# Parity of spherical harmonics and the irreducible representations of O(3)

## 1. Premises and conventions

**Groups.** O(3) is the group of real $3\times3$ matrices $g$ with $g^{T}g=E$, where $E$ is the unit matrix. The elements of determinant $+1$ form the subgroup SO(3) of rotations $R$, each by an angle $\omega$ between $0$ and $\pi$ about some axis. Elements of determinant $-1$ are called improper. The inversion is $I=-E$, and $i$ denotes the imaginary unit. Transformations are active and act on a scalar function by

$$[U(g)\psi](\mathbf r)=\psi(g^{-1}\mathbf r).$$

The parity operator is $\Pi=U(I)$.

**Representations.** The representations to be classified are continuous, unitary and finite-dimensional, on complex vector spaces. Each is a direct sum of irreducible representations, or irreps. The character $\chi(g)$ is the trace of the matrix that represents $g$. We use four known results.

1. Schur's lemma: a matrix that commutes with every matrix of a complex irrep is a multiple of the unit matrix.
2. The irreps of SO(3) are the $D^l$ with $l=0,1,2,\dots$ and dimension $2l+1$. A rotation by $\omega$ has in $D^l$ the eigenvalues $e^{-im\omega}$, with $m=-l,\dots,l$.
3. The Clebsch–Gordan series: $D^{l_1}\otimes D^{l_2}$ contains each $D^L$ with $L=|l_1-l_2|,\dots,l_1+l_2$ once.
4. The invariant average over SO(3) of a function of the rotation angle is its integral from $0$ to $\pi$ with the weight $w(\omega)=(1-\cos\omega)/\pi$.

**Spherical harmonics.** A unit vector $\mathbf n$ has polar angle $\theta$ and azimuth $\varphi$. With the Condon–Shortley phase, and for $m\ge0$,

$$Y_{lm}(\mathbf n)=(-1)^m N_{lm}\,\sin^m\theta\;Q_{lm}(\cos\theta)\,e^{im\varphi},\tag{1}$$

$$Q_{lm}(x)=\frac{1}{2^l\,l!}\frac{d^{\,l+m}}{dx^{\,l+m}}(x^2-1)^l,\qquad N_{lm}=\sqrt{\frac{2l+1}{4\pi}\frac{(l-m)!}{(l+m)!}}.$$

Negative orders are defined by $Y_{l,-m}=(-1)^mY_{lm}^*$. The harmonics are a complete orthonormal set on the sphere, and under rotations those of one $l$ carry $D^l$.

**Electrons.** The nucleus is fixed at the origin. A spin-orbital is a product $u_{nl}(r)\,Y_{lm}(\mathbf n)\,\eta_{m_s}$ of a radial function, a harmonic and a spin function with $m_s=\pm\tfrac12$. A rotation by $\omega$ about the $z$ axis multiplies $\eta_{m_s}$ by $e^{-im_s\omega}$. By convention the inversion leaves the spin function unchanged. States of several electrons are antisymmetric under exchange, and $\Pi$ inverts all the positions together.

## 2. The structure of O(3)

Taking the determinant of $g^Tg=E$ gives $(\det g)^2=1$, so every element is either a rotation or improper.

> **Predict.** If $g$ is improper, what kind of element is $Ig$? Where does the dimension of space enter?

In three dimensions $\det I=(-1)^3=-1$. For improper $g$ it follows that $\det(Ig)=+1$, so $R=Ig$ is a rotation. Since $I^2=E$, we have $g=IR$. Every element can therefore be written as

$$g=I^kR,\qquad k=0\text{ or }1.$$

The form is unique, because the determinant fixes $k$, and then $R=I^kg$. Being a multiple of the unit matrix, $I$ commutes with every element, so

$$(I^kR)(I^{k'}R')=I^{k+k'}RR'.$$

The two factors multiply independently of each other, which is the definition of a direct product:

$$\mathrm{O}(3)=\mathrm{SO}(3)\times\{E,I\}.\tag{2}$$

The odd dimension entered through $\det I=-1$.

> **Predict.** A mirror reflection is improper. Which rotation accompanies $I$ in it?

Take the mirror $\sigma$ that sends $(x,y,z)$ to $(x,y,-z)$. Then $I\sigma$ sends $(x,y,z)$ to $(-x,-y,z)$, which is the rotation by $\pi$ about $z$. A mirror is thus the inversion times a half turn about the mirror's normal.

## 3. The irreps of O(3)

Let $D$ be any irrep of O(3).

> **Predict.** Which matrices can represent $I$? Use the fact that $I$ commutes with the whole group, and then use $I^2=E$.

The matrix $D(I)$ commutes with every $D(g)$. By Schur's lemma, $D(I)=p\,\mathbf 1$ for some number $p$. From $D(I)^2=D(E)=\mathbf 1$ we get $p^2=1$, so $p=+1$ or $p=-1$. This number is the **parity** of the irrep, called even for $+1$ and odd for $-1$.

> **Predict.** If we keep the rotations and discard the improper elements, can $D$ become reducible?

Suppose that a subspace is invariant under all the $D(R)$. It is then invariant under all the $D(IR)=p\,D(R)$ as well, since multiplying by a number does not take a vector out of a subspace. It is therefore invariant under the whole of O(3). As $D$ is irreducible, the subspace is either zero or the whole space. Hence $D$ stays irreducible on SO(3), where it must be equivalent to one of the $D^l$. In a suitable basis,

$$D^{(l,p)}(R)=D^l(R),\qquad D^{(l,p)}(IR)=p\,D^l(R).\tag{3}$$

Conversely, choose any $l$ and either sign $p$, and define matrices by (3). They obey the multiplication law of the group, because

$$p^kD^l(R)\;p^{k'}D^l(R')=p^{k+k'}D^l(RR').$$

They form an irreducible set, because the rotations among them already do. Two different pairs $(l,p)$ are inequivalent: different $l$ means different dimension, and a change of basis cannot turn $+\mathbf 1$ into $-\mathbf 1$.

**The irreps of O(3) are therefore the $(l,p)$, with $l=0,1,2,\dots$ and $p=\pm1$.** Each has dimension $2l+1$, and both signs occur for every $l$.

## 4. Characters

The character of a rotation in $D^l$ is the sum of its eigenvalues. This is a geometric series, and multiplying it by $e^{i\omega/2}-e^{-i\omega/2}$ cancels all terms but the two at the ends:

$$\chi_l(\omega)=\sum_{m=-l}^{l}e^{-im\omega}=\frac{\sin[(l+\frac12)\omega]}{\sin(\omega/2)}.$$

At $\omega=0$ the sum is $2l+1$. The first three characters are

$$\chi_0=1,\qquad\chi_1=1+2\cos\omega,\qquad\chi_2=1+2\cos\omega+2\cos2\omega.$$

> **Predict.** What is the character of the improper element $IR$ in $(l,p)$? What does it become for a mirror?

Taking traces in (3) gives

$$\chi^{(l,p)}(R)=\chi_l(\omega),\qquad\chi^{(l,p)}(IR)=p\,\chi_l(\omega).\tag{4}$$

In both formulas $\omega$ is the angle of the rotation $R$. For a mirror $\omega=\pi$, and $\chi_l(\pi)=(-1)^l$, so its character is $p(-1)^l$.

To extract $l$ and $p$ from a given character we need the invariant average over O(3). Multiplication by $I$ exchanges the rotations with the improper elements, so each of the two sets has weight $\tfrac12$. Since $1-\cos\omega=2\sin^2(\omega/2)$, the weight $w$ cancels the denominators of two characters:

$$\int_0^\pi w\,\chi_l\chi_{l'}\,d\omega=\frac2\pi\int_0^\pi\sin[(l+\tfrac12)\omega]\,\sin[(l'+\tfrac12)\omega]\,d\omega=\delta_{ll'}.$$

For the last equality, write the product of sines as half the difference of $\cos[(l-l')\omega]$ and $\cos[(l+l'+1)\omega]$. The second cosine integrates to zero, and so does the first unless $l=l'$.

The improper elements give the same integral times $pp'$. The average of $\chi^{(l,p)}\chi^{(l',p')}$ over O(3) is thus

$$\tfrac12(1+pp')\,\delta_{ll'}=\delta_{pp'}\,\delta_{ll'}.$$

The character $\chi$ of a direct sum is the sum of the characters of its parts. Averaging it against $\chi^{(l,p)}$ therefore counts how many times $(l,p)$ occurs:

$$n_{l,p}=\frac12\int_0^\pi w(\omega)\,\chi_l(\omega)\,\big[\chi(R)+p\,\chi(IR)\big]\,d\omega.\tag{5}$$

## 5. The parity of the spherical harmonics

The point opposite to $\mathbf n$ on the sphere is reached by

$$\theta\to\pi-\theta,\qquad\varphi\to\varphi+\pi.$$

This leaves $\sin\theta$ unchanged and reverses the signs of $\cos\theta$, $\cos\varphi$ and $\sin\varphi$, so it reverses all three components of $\mathbf n$.

> **Predict.** Find the sign that each angular factor of (1) acquires. Does their product depend on $m$?

Take the factors in turn, for $m\ge0$.

- The factor $\sin^m\theta$ is unchanged.
- The polynomial $(x^2-1)^l$ is even. Each differentiation turns an even function into an odd one and an odd function into an even one. After $l+m$ differentiations, $Q_{lm}(-x)=(-1)^{l+m}Q_{lm}(x)$.
- The factor $e^{im\varphi}$ is multiplied by $e^{im\pi}=(-1)^m$.

The product of the signs is $(-1)^{l+2m}=(-1)^l$. This sign is real, so it passes unchanged through the complex conjugation that defines the negative orders. For every $m$,

$$Y_{lm}(-\mathbf n)=(-1)^l\,Y_{lm}(\mathbf n).\tag{6}$$

The inversion acts on the $2l+1$ harmonics as one common number, in agreement with Schur's lemma. **The harmonics of degree $l$ carry the irrep $(l,(-1)^l)$.**

> **Predict.** The harmonics supply $(0,+)$, $(1,-)$, $(2,+)$ and so on. Can scalar functions of one direction carry $(1,+)$? Can anything else?

By completeness, any set of functions on the sphere that carries $D^1$ consists of combinations of the $Y_{1m}$, and these are odd by (6). Scalar functions of one direction therefore cannot carry $(1,+)$.

Two vectors can. A rotation acts on a cross product as $(R\mathbf a)\times(R\mathbf b)=R(\mathbf a\times\mathbf b)$, while the inversion gives $(-\mathbf a)\times(-\mathbf b)=\mathbf a\times\mathbf b$. So the position vector carries $(1,-)$ and is called polar, while the cross product of two polar vectors carries $(1,+)$ and is called axial. By (4) a mirror has the character $+1$ for a polar vector and $-1$ for an axial one.

## 6. Products and configurations

Consider the product of two irreps $(l_1,p_1)$ and $(l_2,p_2)$.

> **Predict.** The product contains several values of $L$. Do their parities alternate with $L$?

The inversion is represented by $(p_1\mathbf 1)\otimes(p_2\mathbf 1)=p_1p_2\,\mathbf 1$. This is a multiple of the unit matrix on the whole product space, so it has the same value on every subspace. The rotations decompose by the Clebsch–Gordan series, and hence

$$(l_1,p_1)\otimes(l_2,p_2)=\bigoplus_{L=|l_1-l_2|}^{l_1+l_2}(L,\;p_1p_2).\tag{7}$$

All the values of $L$ share one parity.

Now take $N$ electrons. A **configuration** specifies how many of them occupy each subshell $nl$. Its states are the linear combinations of the Slater determinants

$$\Phi=\frac1{\sqrt{N!}}\det\big[\phi_a(\xi_b)\big],$$

where row $a$ belongs to the occupied spin-orbital $\phi_a$ and column $b$ to the position and spin $\xi_b$ of electron $b$. The determinants of one configuration differ in the values of $m$ and $m_s$, but have the same list of $l_a$.

> **Predict.** What does $\Pi$ do to one row, to the determinant, and to a sum of such determinants?

The inversion changes neither the distance $r$ nor the spin function. By (6) it multiplies every entry of row $a$ by $(-1)^{l_a}$. A determinant is linear in each row, so

$$\Pi\,\Phi=p_{\rm conf}\,\Phi,\qquad p_{\rm conf}=\prod_{a=1}^N(-1)^{l_a}=(-1)^{\sum_a l_a}.\tag{8}$$

The sign contains no $m$ or $m_s$, so it is the same for all the determinants of the configuration and for all their linear combinations. States of definite total orbital angular momentum $L$, total spin $S$ and total angular momentum $J$ are such combinations. **A configuration has the parity $(-1)^{\sum_a l_a}$, whatever its $L$, $S$ and $J$.** A filled subshell holds $2(2l+1)$ electrons, an even number, and so contributes the factor $+1$.

A **term** is a multiplet of given $L$ and $S$, and its orbital part carries $(L,p_{\rm conf})$. A **level** is a multiplet of given $J$, on which rotations turn positions and spins together. A full turn multiplies each spin function by $-1$ and the state by $(-1)^N$. For even $N$, therefore, $J$ is an integer and the level carries the irrep $(J,p_{\rm conf})$ of O(3). For odd $N$, $J$ is half an odd integer and the rotation group is replaced by its double cover SU(2). Equation (8) holds in both cases, since its proof used no rotation.

## 7. The terms of carbon 2p² and 2p3s

The two configurations are $1s^22s^22p^2$ and $1s^22s^22p^13s^1$. In each filled $s$ subshell the spatial orbital is invariant, and a rotation mixes the two spin functions by a matrix of determinant 1. The filled subshells thus leave the Slater determinant unchanged, and the transformation law is that of the two outer electrons. By (8),

$$p_{\rm conf}(2p^2)=(-1)^{1+1}=+1,\qquad p_{\rm conf}(2p3s)=(-1)^{1+0}=-1.$$

Two spins combine into a symmetric triplet, $S=1$, and an antisymmetric singlet, $S=0$. Overall antisymmetry pairs the triplet with an antisymmetric orbital function and the singlet with a symmetric one. Terms are written ${}^{2S+1}L_J$, with the letters S, P, D for $L=0,1,2$ and a raised circle for odd parity.

> **Predict.** By (7), two $2p$ electrons give $(0,+)$, $(1,+)$ and $(2,+)$. Which of these goes with the triplet?

Let $U(g)$ have eigenvalues $\lambda_a$ on a one-electron space. On the antisymmetric products its eigenvalues are $\lambda_a\lambda_b$ with $a<b$, and on the symmetric products they are $\lambda_a\lambda_b$ with $a\le b$. Since $(\sum_a\lambda_a)^2=\sum_a\lambda_a^2+2\sum_{a<b}\lambda_a\lambda_b$, the two characters are

$$\chi_{\rm sym}(g)=\tfrac12\big[\chi(g)^2+\chi(g^2)\big],\qquad\chi_{\rm anti}(g)=\tfrac12\big[\chi(g)^2-\chi(g^2)\big].\tag{9}$$

For the three $2p$ orbitals, $\chi(R)=\chi_1(\omega)$ and $\chi(IR)=-\chi_1(\omega)$. The sign disappears on squaring. Also $(IR)^2=R^2$, so $\chi(g^2)=\chi_1(2\omega)$ for both kinds of element. With $c=\cos\omega$ we have $\chi_1(\omega)^2=1+4c+4c^2$ and $\chi_1(2\omega)=4c^2-1$. For $R$ and for $IR$ alike,

$$\chi_{\rm anti}=1+2c=\chi_1,\qquad\chi_{\rm sym}=4c^2+2c=\chi_0+\chi_2.$$

The triplet goes with $(1,+)$, and the singlets with $(0,+)$ and $(2,+)$. The terms of $2p^2$ are ${}^3\mathrm P$, ${}^1\mathrm S$ and ${}^1\mathrm D$, all even.

The $2p$ orbitals can be chosen as the components of $f(r)\,\mathbf r$, with a radial function $f$. Their antisymmetric products are then the components of

$$f(r_1)f(r_2)\;\mathbf r_1\times\mathbf r_2.$$

The orbital part of ${}^3\mathrm P$ is thus the axial vector of Section 5.

> **Predict.** The configuration $2p3s$ also has a triplet with $L=1$. Is it the same irrep of O(3)?

Here (7) gives $(1,-)\otimes(0,+)=(1,-)$. With $h(r)$ for the $3s$ orbital, the orbital functions are the components of

$$f(r_1)h(r_2)\,\mathbf r_1\pm h(r_1)f(r_2)\,\mathbf r_2.$$

Neither combination vanishes, because the two orbitals are different. The upper sign gives ${}^1\mathrm P^\circ$ and the lower sign ${}^3\mathrm P^\circ$, and both are polar vectors. The terms ${}^3\mathrm P$ and ${}^3\mathrm P^\circ$ transform alike under rotations, but belong to inequivalent irreps of O(3).

Coupling $L$ to $S$ gives $J=0,1,2$ for each triplet and $J=L$ for each singlet. In the notation $(J,p)$, the 15 states of $2p^2$ and the 12 states of $2p3s$ decompose as

$$2p^2:\quad2\,(0,+)\oplus(1,+)\oplus2\,(2,+),\tag{10}$$

$$2p3s:\quad(0,-)\oplus2\,(1,-)\oplus(2,-).\tag{11}$$

> **Predict.** The levels ${}^3\mathrm P_1$ and ${}^3\mathrm P_1^\circ$ have the same $L$, $S$ and $J$. Can the Hamiltonian mix them?

Let an operator $A$ satisfy $\Pi A\Pi=\epsilon A$ with $\epsilon=\pm1$. The operator $\Pi$ is unitary and its square is 1, so it is Hermitian. For states $\Psi$ and $\Psi'$ of parities $p$ and $p'$,

$$\langle\Psi'|A|\Psi\rangle=\langle\Psi'|\Pi\,(\Pi A\Pi)\,\Pi|\Psi\rangle=\epsilon\,pp'\,\langle\Psi'|A|\Psi\rangle.$$

The matrix element vanishes when $\epsilon pp'=-1$.

Take a Hamiltonian made of kinetic energy, Coulomb interactions and spin–orbit terms, each of the last being a radial function times $\mathbf l\cdot\mathbf s$. The inversion preserves $\nabla^2$, all distances, the spin and $\mathbf l=-i\hbar\,\mathbf r\times\nabla$. Hence $\epsilon=+1$, and this Hamiltonian has no matrix element between $2p^2$ and $2p3s$. The electric dipole operator is proportional to $\sum_b\mathbf r_b$ and has $\epsilon=-1$. Its matrix elements vanish between any two states of $2p^2$, and between any two states of $2p3s$.

## 8. Numerical illustration

Take the improper element $g=IR$, where $R$ turns positions and spins about $z$ by $\omega=$ 0.7 rad. We find its trace in each carbon configuration twice, first from the terms and then from the uncoupled spin-orbitals.

**From the terms.** At this angle $\chi_1=$ 2.5297 and $\chi_2=$ 2.8696. By (4), each level contributes $p\,\chi_J(\omega)$.

| Configuration | Term | Irreps $(J,p)$ | Trace of $IR$ | Value |
|---|---|---|---|---|
| $2p^2$ | ${}^1\mathrm S$ | $(0,+)$ | $\chi_0$ | 1 |
| $2p^2$ | ${}^1\mathrm D$ | $(2,+)$ | $\chi_2$ | 2.8696 |
| $2p^2$ | ${}^3\mathrm P$ | $(0,+),(1,+),(2,+)$ | $\chi_0+\chi_1+\chi_2$ | 6.3993 |
| $2p3s$ | ${}^1\mathrm P^\circ$ | $(1,-)$ | $-\chi_1$ | -2.5297 |
| $2p3s$ | ${}^3\mathrm P^\circ$ | $(0,-),(1,-),(2,-)$ | $-(\chi_0+\chi_1+\chi_2)$ | -6.3993 |

The totals are 10.2689 for $2p^2$ and -8.9290 for $2p3s$.

> **Predict.** Suppose that each term had the parity $(-1)^L$, as a single harmonic does. Which row would change sign, and what would the total for $2p^2$ become?

The ${}^3\mathrm P$ row would change sign, and the total would be $-\chi_1=$ -2.5297. The second calculation decides between the two totals, since it uses neither $L$, $S$ nor $J$.

**From the spin-orbitals.** By (6), each spin-orbital is an eigenfunction of $U(g)$ with eigenvalue $(-1)^le^{-i(m+m_s)\omega}$. Summing over $m$ and $m_s$ gives three one-electron traces:

- for $U(g)$ on the two $3s$ spin-orbitals, $t_s=2\cos(\omega/2)=$ 1.8787;
- for $U(g)$ on the six $2p$ spin-orbitals, $t_p=-2\cos(\omega/2)\,\chi_1(\omega)=$ -4.7526;
- for $U(g)^2$ on the six $2p$ spin-orbitals, $t_p^{(2)}=2\cos\omega\;\chi_1(2\omega)=$ 2.0497.

The determinants of $2p^2$ are the antisymmetric products of two $2p$ spin-orbitals, so (9) gives the trace $\tfrac12\big[t_p^2-t_p^{(2)}\big]=$ 10.2689. The determinants of $2p3s$ pair any $2p$ spin-orbital with any $3s$ spin-orbital, so their trace is $t_pt_s=$ -8.9290. Both values agree with the totals from the table, and the first rules out the assignment $(-1)^L$.

Would another angle have ruled out that assignment as well? The plot shows the traces of $IR$ from the spin-orbitals as functions of $\omega$, together with the total $-\chi_1$ that the parity $(-1)^L$ would give for $2p^2$, which meets the true trace only at $\omega=2\pi/3$, where the ${}^3\mathrm P$ contribution vanishes. The gap is widest at $\omega=0$, the pure inversion, where the true traces are the parity times the number of states, 15 for $2p^2$ and −12 for $2p3s$.

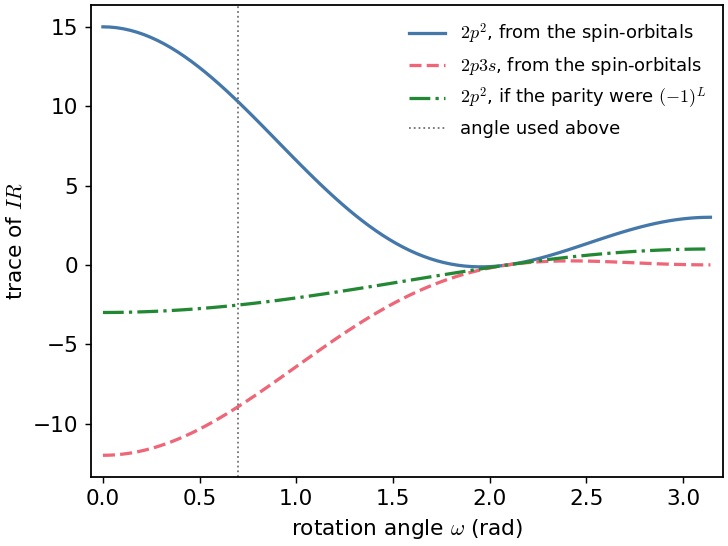

For the rotation $R$ without inversion, $t_p$ changes sign while $t_s$ and $t_p^{(2)}$ stay the same. Inserting the traces for $R$ and $IR$ into (5) as functions of $\omega$, and integrating for $J=0,1,2$, gives the multiplicities 2, 1, 2 with even parity for $2p^2$ and 1, 2, 1 with odd parity for $2p3s$. For the opposite parity the bracket in (5) vanishes at every angle. These are the decompositions (10) and (11): all 15 states of carbon $2p^2$ are even, and all 12 states of carbon $2p3s$ are odd.